\section*{Centrifugal stretching and the intensities of Raman O and S lines}

A rotating bond is stretched, so the vibrational wavefunctions of a diatomic molecule depend on its rotational quantum number $J$. The James--Klemperer factor $F$ is the strength of a Raman line divided by the strength it would have without this dependence. We derive $F$ for the pure rotational S lines and for the O and S lines of the fundamental, and then use an S/O intensity ratio to compare the polarizability anisotropy with its slope. At each prompt marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The molecule is in a $^1\Sigma$ electronic state, and the Born--Oppenheimer separation holds. The nuclei have reduced mass $\mu$ and separation $r$. They move in the harmonic potential $V=\frac12\mu(2\pi c\omega_e)^2(r-r_e)^2$, where $\omega_e$ is a wavenumber.
\item The scattering is non-resonant, and Placzek's polarizability theory holds: the amplitude is a matrix element of a real polarizability tensor between nuclear states. The tensor has components $\alpha_\parallel(r)$ along the bond and $\alpha_\perp(r)$ across it.
\item The anisotropy $g=\alpha_\parallel-\alpha_\perp$ is linear in the bond length, $g=g_e+g_e'(r-r_e)$, with $g_e$ and $g_e'=dg/dr$ both nonzero.
\item The magnetic sublevels $M$ of a rotational level are equally populated. The incident and the detected light are polarized along the laboratory $z$ axis.
\item The rotational constant $B$ is small compared with $\omega_e$. Expansions in their ratio are made at fixed $J$ and at a fixed value of the parameter $\chi$ defined below.
\end{enumerate}

Define
\begin{equation}
x=\frac{r-r_e}{r_e},\qquad B=\frac{\hbar}{4\pi c\mu r_e^2},\qquad
\epsilon=\frac{B}{\omega_e},\qquad \chi=\frac{g_e}{r_e g_e'} .
\label{defs}
\end{equation}
With $G=r_eg_e'$, premise 3 becomes
\begin{equation}
g=G(\chi+x).
\label{g}
\end{equation}
A positive $\chi$ thus means that $|g|$ grows when the bond is stretched from equilibrium.

Every line considered starts in the vibrational level $v=0$ and is labelled by its initial $J$. An S line ends in $J'=J+2$; an O line ends in $J'=J-2$ and requires $J\ge2$. The final vibrational level is $v'=0$ for pure rotation and $v'=1$ for the fundamental. We abbreviate $K=J(J+1)$ and $K'=J'(J'+1)$.

\subsection*{2. Separating the angular factor}

By premises 2 and 4, the power scattered into a line at wavenumber $\nu$ is
\begin{equation}
I=CN_J\,\nu^4\,\frac{1}{2J+1}\sum_{M,M'}
\bigl|\langle v'J'M'|\alpha_{zz}|0JM\rangle\bigr|^2 .
\label{power}
\end{equation}
Here $N_J$ is the population of the initial level, $\nu^4$ is the frequency factor of dipole radiation, and $C$ is common to all lines at a given laser intensity and collection geometry. A nuclear state is a spherical harmonic $Y_{JM}$ times a radial function. We write $\psi_{vJ}(x)$ for $r$ times the radial function, chosen real and normalized with respect to $x$. If the bond makes an angle $\theta$ with $z$,
\begin{equation}
\alpha_{zz}=\alpha_\parallel\cos^2\theta+\alpha_\perp\sin^2\theta
=\alpha_\perp+g\cos^2\theta .
\end{equation}

\paragraph{Predict.} Which of the two terms on the right can produce an O or S line?

\paragraph{Answer.} The term $\alpha_\perp$ has no angular dependence, so its matrix element between different $J$ vanishes by orthogonality of the spherical harmonics. The term $g\cos^2\theta$ remains. It conserves $M$, and its matrix element is an angular integral times the radial integral
\begin{equation}
T_{v'}=\int\psi_{v'J'}(x)\,g(x)\,\psi_{0J}(x)\,dx .
\label{T}
\end{equation}

For the angular integral, use the recurrence
\begin{equation}
\cos\theta\,Y_{JM}=c_{J+1,M}Y_{J+1,M}+c_{JM}Y_{J-1,M},\qquad
c_{JM}^2=\frac{J^2-M^2}{(2J-1)(2J+1)} .
\end{equation}
Applying it twice gives $\langle J+2,M|\cos^2\theta|JM\rangle=c_{J+1,M}c_{J+2,M}$. Square this and sum from $M=-J$ to $J$, using $\sum M^2=K(2J+1)/3$ and $\sum M^4=K(2J+1)(3J^2+3J-1)/15$:
\begin{equation}
\sum_M\frac{[(J+1)^2-M^2][(J+2)^2-M^2]}{(2J+1)(2J+3)^2(2J+5)}
=\frac{2}{15}\,\frac{(J+1)(J+2)}{2J+3} .
\label{Msum}
\end{equation}
The operator $\cos^2\theta$ is Hermitian, so the sum for $J\to J-2$ equals that for $J-2\to J$, which is \eqref{Msum} with $J$ replaced by $J-2$. Dividing each sum by $2J+1$ turns \eqref{power} into
\begin{equation}
I=\frac{4}{45}\,CN_J\,\nu^4\,b\,T_{v'}^2 ,
\label{line}
\end{equation}
where $b$ is the Placzek--Teller coefficient of the branch:
\begin{equation}
b_S=\frac{3(J+1)(J+2)}{2(2J+1)(2J+3)},\qquad
b_O=\frac{3J(J-1)}{2(2J+1)(2J-1)} .
\label{b}
\end{equation}
Centrifugal stretching enters \eqref{line} through $T_{v'}$. If $T_{v'}^{(0)}$ is the same integral with the centrifugal term removed from the radial equation, the correction factor is
\begin{equation}
F=\bigl(T_{v'}/T_{v'}^{(0)}\bigr)^2 .
\label{F}
\end{equation}

\subsection*{3. The stretched oscillator}

By \eqref{defs}, the radial kinetic energy is $-hcB\,d^2/dx^2$, the potential is $hc\omega_e^2x^2/(4B)$, and the centrifugal energy $\hbar^2K/(2\mu r^2)$ is $hcBK/(1+x)^2$. In units of $hc\omega_e$, the radial Hamiltonian is therefore
\begin{equation}
H=-\epsilon\frac{d^2}{dx^2}+\frac{x^2}{4\epsilon}+\frac{\epsilon K}{(1+x)^2} .
\label{H}
\end{equation}
For $K=0$ its two lowest eigenfunctions are
\begin{equation}
\phi_0(x)=(2\pi\epsilon)^{-1/4}e^{-x^2/4\epsilon},\qquad
\phi_1(x)=\frac{x}{\sqrt\epsilon}\,\phi_0(x),
\label{phi}
\end{equation}
with eigenvalues $1/2$ and $3/2$. The density $\phi_0^2$ is a Gaussian of variance $\epsilon$. At $x=-1$, where $r=0$, it carries the factor $e^{-1/2\epsilon}$, which vanishes faster than any power of $\epsilon$. In an expansion in powers of $\epsilon$ we may therefore integrate over the whole real line.

Since the wavefunctions occupy a range of $x$ of order $\sqrt\epsilon$, expand
\begin{equation}
(1+x)^{-2}=1-2x+3x^2-4x^3+\dots
\label{series}
\end{equation}
We keep the first two terms for now; Section 7 finds the effect of the rest.

\paragraph{Predict.} What does a term linear in $x$ do to the frequency, the width and the centre of a harmonic oscillator?

\paragraph{Answer.} It moves the centre and leaves the frequency and width unchanged, as completing the square shows:
\begin{equation}
\frac{x^2}{4\epsilon}+\epsilon K(1-2x)
=\frac{(x-d_J)^2}{4\epsilon}+\epsilon K-4\epsilon^3K^2,\qquad
d_J=4\epsilon^2K .
\label{shift}
\end{equation}
Hence $\psi_{vJ}(x)=\phi_v(x-d_J)$, and the bond is longer by $r_ed_J$. To first order in $\epsilon$ the eigenvalues are $v+\frac12+\epsilon K$. The change in $K$ is
\begin{equation}
K'-K=2(2J+3)\quad\text{(S)},\qquad K'-K=-2(2J-1)\quad\text{(O)} .
\label{dK}
\end{equation}
For a laser wavenumber $\nu_L$, the Stokes lines of the fundamental therefore lie, to this order, at
\begin{equation}
\nu_S=\nu_L-\omega_e-2B(2J+3),\qquad \nu_O=\nu_L-\omega_e+2B(2J-1).
\label{nu}
\end{equation}

\subsection*{4. The radial integrals}

The initial and final states belong to oscillators with different centres. Define their midpoint and their separation:
\begin{equation}
m=\frac{d_J+d_{J'}}{2}=2\epsilon^2(K+K'),\qquad
\Delta=d_{J'}-d_J=4\epsilon^2(K'-K).
\label{mD}
\end{equation}
With $y=x-m$ we have $x-d_J=y+\Delta/2$ and $x-d_{J'}=y-\Delta/2$. The squares of these add to $2y^2+\Delta^2/2$, so
\begin{equation}
\phi_0(x-d_{J'})\,\phi_0(x-d_J)
=e^{-\Delta^2/8\epsilon}\;\frac{e^{-y^2/2\epsilon}}{\sqrt{2\pi\epsilon}} .
\label{product}
\end{equation}
The last factor is a normalized Gaussian with averages $\langle y\rangle=0$ and $\langle y^2\rangle=\epsilon$. By \eqref{g}, the anisotropy is $G(\chi+m+y)$.

\paragraph{Predict.} Use these two averages to evaluate $T_0$ and $T_1$. How many terms survive in each?

\paragraph{Answer.} For $v'=0$ we need the average of $\chi+m+y$. The term in $y$ drops out, leaving the anisotropy at the midpoint times the overlap:
\begin{equation}
T_0=G\,e^{-\Delta^2/8\epsilon}\,(\chi+m).
\label{T0}
\end{equation}
For $v'=1$, equation \eqref{phi} supplies the extra factor $(y-\Delta/2)/\sqrt\epsilon$. Two terms survive in the average,
\begin{equation}
\bigl\langle(y-\Delta/2)(\chi+m+y)\bigr\rangle=\epsilon-\frac{\Delta}{2}(\chi+m),
\end{equation}
and so
\begin{equation}
T_1=G\sqrt\epsilon\;e^{-\Delta^2/8\epsilon}
\left[1-\frac{\Delta}{2\epsilon}(\chi+m)\right].
\label{T1}
\end{equation}
Setting $m=\Delta=0$ gives the reference values for \eqref{F}:
\begin{equation}
T_0^{(0)}=G\chi=g_e,\qquad T_1^{(0)}=G\sqrt\epsilon=r_eg_e'\sqrt\epsilon .
\label{ref}
\end{equation}
Without stretching, then, pure rotation measures the anisotropy and the fundamental measures its slope.

\subsection*{5. Pure rotational S lines}

\paragraph{Predict.} Equation \eqref{T0} contains two corrections, the shifted midpoint and the reduced overlap. Which enters at the lower power of $\epsilon$?

\paragraph{Answer.} The midpoint $m$ is of order $\epsilon^2$, whereas the exponent $\Delta^2/8\epsilon=2\epsilon^3(K'-K)^2$ is of order $\epsilon^3$. Through second order, therefore, $T_0/g_e=1+m/\chi$. For an S line,
\begin{equation}
K+K'=J(J+1)+(J+2)(J+3)=2(J^2+3J+3),
\end{equation}
so that $m=4\epsilon^2(J^2+3J+3)$. Squaring the amplitude gives
\begin{equation}
F_{\rm rot}=\left[1+\frac{4}{\chi}\left(\frac{B}{\omega_e}\right)^2(J^2+3J+3)\right]^2 ,
\label{Frot}
\end{equation}
with a remainder of order $\epsilon^3$. For $\chi>0$ the lines are strengthened, because the stretched bond has an anisotropy of larger magnitude.

\subsection*{6. O and S lines of the fundamental}

\paragraph{Predict.} The displacements are of order $\epsilon^2$. Is the correction to the fundamental also of second order? For $\chi>0$, is an S line strengthened or weakened?

\paragraph{Answer.} The correction is of first order, and it weakens the S line. Functions $\phi_0$ and $\phi_1$ with different centres are not orthogonal: by \eqref{product} their overlap is $-\Delta/(2\sqrt\epsilon)$ to leading order. The constant part $g_e$ of the anisotropy thus contributes an amplitude of order $\epsilon^{3/2}$, to be compared with the amplitude of order $\epsilon^{1/2}$ from the slope. In an S line the final state is centred farther out, so the initial function lies mainly on the inner side of that centre, where $\phi_1$ is negative. For $\chi>0$ the two amplitudes then have opposite signs.

In \eqref{T1}, the exponent and the term $m\Delta/(2\epsilon)$ are both of order $\epsilon^3$. Inserting $\Delta/(2\epsilon)=2\epsilon(K'-K)$ in the remaining term gives
\begin{equation}
\frac{T_1}{T_1^{(0)}}\simeq1-2\chi\epsilon\,(K'-K).
\label{amp}
\end{equation}
With the two values of $K'-K$ from \eqref{dK},
\begin{equation}
F_S=\left[1-4\chi\frac{B}{\omega_e}(2J+3)\right]^2,\qquad
F_O=\left[1+4\chi\frac{B}{\omega_e}(2J-1)\right]^2 .
\label{FSO}
\end{equation}
Equations \eqref{Frot} and \eqref{FSO} are the James--Klemperer factors. The first contains $1/\chi$ because the slope corrects an amplitude set by $g_e$. The second pair contains $\chi$ because $g_e$ corrects an amplitude set by the slope.

\subsection*{7. The rest of the centrifugal term}

\paragraph{Predict.} Can the terms $3x^2$ and $-4x^3$ of \eqref{series} change the factors at the orders just kept? Count one power of $\sqrt\epsilon$ for each $x$.

\paragraph{Answer.} They cannot, as perturbation theory shows. Put $x=\sqrt\epsilon\,q$ with $q=a+a^\dagger$, where $a$ and $a^\dagger$ are the ladder operators of the unshifted oscillator. Then \eqref{H} reads
\begin{equation}
H=a^\dagger a+\tfrac12+\epsilon K+Kw,\qquad
w=-2\epsilon^{3/2}q+3\epsilon^2q^2-4\epsilon^{5/2}q^3+O(\epsilon^3).
\end{equation}
Terms of second order in $w$ begin at $\epsilon^3$, so the normalized eigenstates are
\begin{equation}
|v,K\rangle=|v\rangle+K\sum_{n\ne v}\frac{w_{nv}}{v-n}\,|n\rangle+O(\epsilon^3),
\qquad w_{nv}=\langle n|w|v\rangle .
\end{equation}
The ladder operators give $\langle1|q|0\rangle=1$, $\langle1|q^3|0\rangle=3$ and $\langle2|q^2|0\rangle=\langle1|q|2\rangle=\sqrt2$. Hence $w_{10}=-2\epsilon^{3/2}(1+6\epsilon)$ and $w_{20}=3\sqrt2\,\epsilon^2$. Up to remainders of order $\epsilon^3$,
\begin{equation}
\begin{aligned}
\langle0,K'|0,K\rangle&=1, &
\langle0,K'|q|0,K\rangle&=-(K+K')\,w_{10},\\
\langle1,K'|0,K\rangle&=(K'-K)\,w_{10},\qquad &
\langle1,K'|q|0,K\rangle&=1-Kw_{20}/\sqrt2 .
\end{aligned}
\end{equation}
The Hamiltonian is unchanged when $q$ and $\sqrt\epsilon$ both change sign, while $|0\rangle$ and $|1\rangle$ have opposite parity. The overlap $\langle1,K'|0,K\rangle$ is therefore odd in $\sqrt\epsilon$, and its remainder is of order $\epsilon^{7/2}$. Combining these elements with $g=G(\chi+\sqrt\epsilon\,q)$ gives
\begin{equation}
\frac{T_0}{T_0^{(0)}}=1+\frac{2\epsilon^2}{\chi}(K+K')+O(\epsilon^3),
\end{equation}
\begin{equation}
\frac{T_1}{T_1^{(0)}}=1-2\chi\epsilon(1+6\epsilon)(K'-K)-3\epsilon^2K+O(\epsilon^3).
\label{second}
\end{equation}
The first result reproduces \eqref{Frot}. The second agrees with \eqref{amp} through first order and supplies the second-order terms that \eqref{FSO} omits.

\subsection*{8. Finding $\chi$ from an S/O ratio}

\paragraph{Predict.} Which pair of lines gives a ratio that is independent of the temperature and of the nuclear-spin weights?

\paragraph{Answer.} Take S($J$) and O($J$) of the fundamental with the same $J\ge2$. They start from the same level, so $N_J$, which contains both dependences, cancels in \eqref{line}. So do $C$ and $T_1^{(0)}$. Removing the known frequency and angular factors defines the reduced ratio
\begin{equation}
R_J=\frac{I_S}{I_O}\left(\frac{\nu_O}{\nu_S}\right)^4\frac{b_O}{b_S}=\frac{F_S}{F_O}.
\label{R}
\end{equation}
Suppose that $4|\chi|\epsilon(2J+3)<1$, so that both brackets in \eqref{FSO} are positive. The positive square root $\rho=\sqrt{R_J}$ is then
\begin{equation}
\rho=\frac{1-4\chi\epsilon(2J+3)}{1+4\chi\epsilon(2J-1)} .
\end{equation}
Multiplying by the denominator gives $1-\rho=4\chi\epsilon\,[(2J+3)+\rho(2J-1)]$, and therefore
\begin{equation}
\chi=\frac{\omega_e}{4B}\;\frac{1-\rho}{(2J+3)+\rho\,(2J-1)} .
\label{invert}
\end{equation}
The denominator is positive. Thus $R_J<1$ means that $g_e$ and $g_e'$ have the same sign, and $R_J>1$ means that their signs are opposite. Reversing both signs changes neither $\chi$ nor any $T_{v'}^2$, so these intensities leave the overall sign of $g$ undetermined.

For several values of $J$, the logarithm of \eqref{R} gives
\begin{equation}
\ln R_J=-16\chi\epsilon\,(2J+1)+O(\epsilon^2),
\end{equation}
a straight line through the origin in the variable $2J+1$, with slope $-16\chi\epsilon$.

\paragraph{Predict.} Which of the two second-order terms in \eqref{second} affects the value returned by \eqref{invert}?

\paragraph{Answer.} Through second order, \eqref{second} factorizes as
\begin{equation}
(1-3\epsilon^2K)\,\bigl[1-2\chi(1+6\epsilon)\,\epsilon\,(K'-K)\bigr].
\end{equation}
The first factor depends on the initial level alone and cancels in $R_J$. The second is \eqref{amp} with $\chi$ replaced by $\chi(1+6\epsilon)$. For the Hamiltonian \eqref{H}, the first-order inversion therefore returns $\chi(1+6\epsilon)+O(\epsilon^2)$.

\subsection*{9. Numerical illustration: the D$_2$ fundamental}

Model deuterium process gas by molecules that obey premises 1 to 5, with two atoms of mass 2.014 amu each, so that $\mu$ is half this mass. Assume the round parameters $r_e=0.75$~\AA, $\omega_e=3000$~cm$^{-1}$ and $\chi=0.4$. The results below belong to this model. Equation \eqref{defs} gives $B=29.76$~cm$^{-1}$ and $\epsilon=0.00992$. The laser wavelength is 532 nm.

\paragraph{Predict.} Which branch gains intensity, and how does $R_J$ change with $J$?

\paragraph{Answer.} Since $\chi>0$, the O lines gain, the S lines lose, and $R_J$ falls as $J$ rises. The table follows from \eqref{b}, \eqref{nu}, \eqref{FSO} and \eqref{R}. The Raman shifts $\nu_L-\nu$ are in cm$^{-1}$, and the last two columns give the power ratio without and with the correction.

\begin{center}
\begin{tabular}{cccccccc}
$J$ & O shift & S shift & $F_O$ & $F_S$ & $R_J$ & $I_S/I_O$ ($F=1$) & $I_S/I_O$\\
\hline
2 & 2821 & 3417 & 1.098 & 0.790 & 0.720 & 2.21 & 1.59\\
3 & 2702 & 3536 & 1.165 & 0.735 & 0.631 & 1.50 & 0.94\\
4 & 2583 & 3655 & 1.235 & 0.681 & 0.552 & 1.21 & 0.67\\
5 & 2464 & 3774 & 1.306 & 0.630 & 0.482 & 1.04 & 0.50
\end{tabular}
\end{center}

At $J=5$ the quantity $4|\chi|\epsilon(2J+3)$ is 0.206, so the condition for \eqref{invert} is met in every row.

To try the inversion on a ratio that was not built from \eqref{FSO}, diagonalize \eqref{H} with the centrifugal term unexpanded, on a uniform grid covering $|x|\le8\sqrt\epsilon$. Inserting the eigenfunctions in \eqref{T} gives $F_S=0.777$ and $F_O=1.099$ for $J=2$. Treat their ratio, $R_2=0.707$, as a reading from which $\chi$ is to be found.

Diagonalizing \eqref{H} in the same way for each $J$ of the table gives the points in the figure, and the curves are the first-order factors \eqref{FSO} with $J$ treated as continuous, both for $\chi=0.4$ and $\epsilon=0.00992$. In both calculations $F_O$ lies above 1 and rises with $J$, while $F_S$ lies below 1 and falls. The gaps between points and curves come from the higher orders in $\epsilon$ that \eqref{FSO} omits, and are small compared with the departure of either factor from 1.

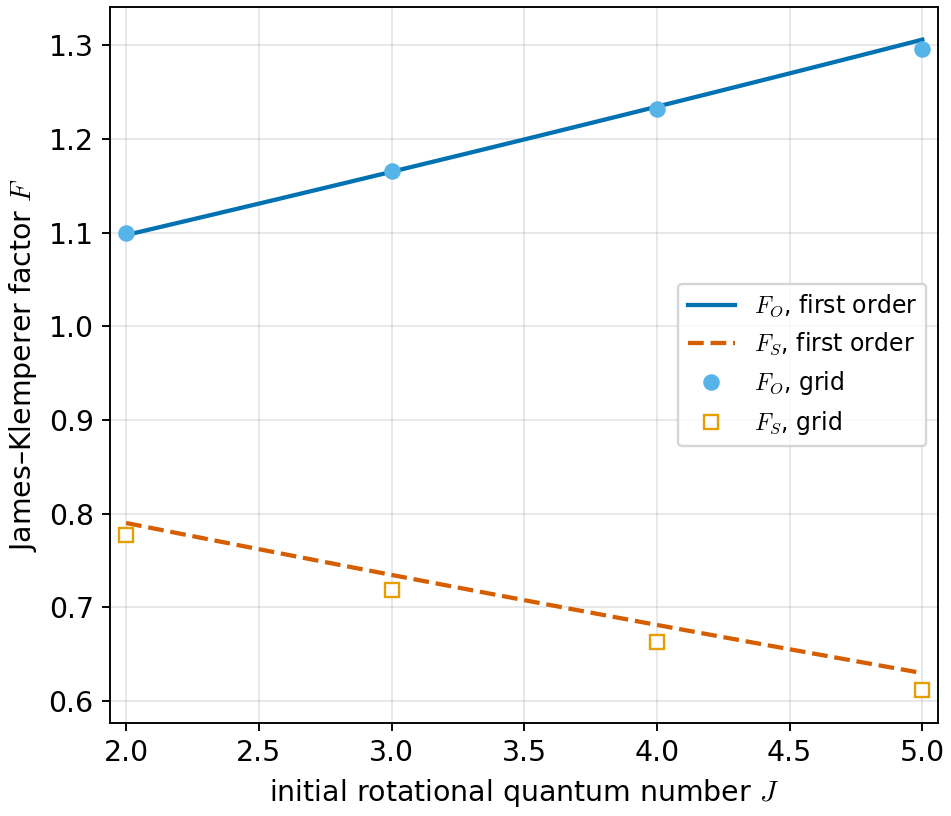

\paragraph{Predict.} What sign will \eqref{invert} give, and will the result lie above or below the assumed $\chi$?

\paragraph{Answer.} The reading is below 1, so $\chi$ is positive, and the factor $1+6\epsilon$ places the result above the assumed value. With $\rho=0.8408$, equation \eqref{invert} gives $\chi=0.421$. Dividing by $1+6\epsilon=1.0595$ gives $\chi=0.398$, closer to the assumed value of 0.4.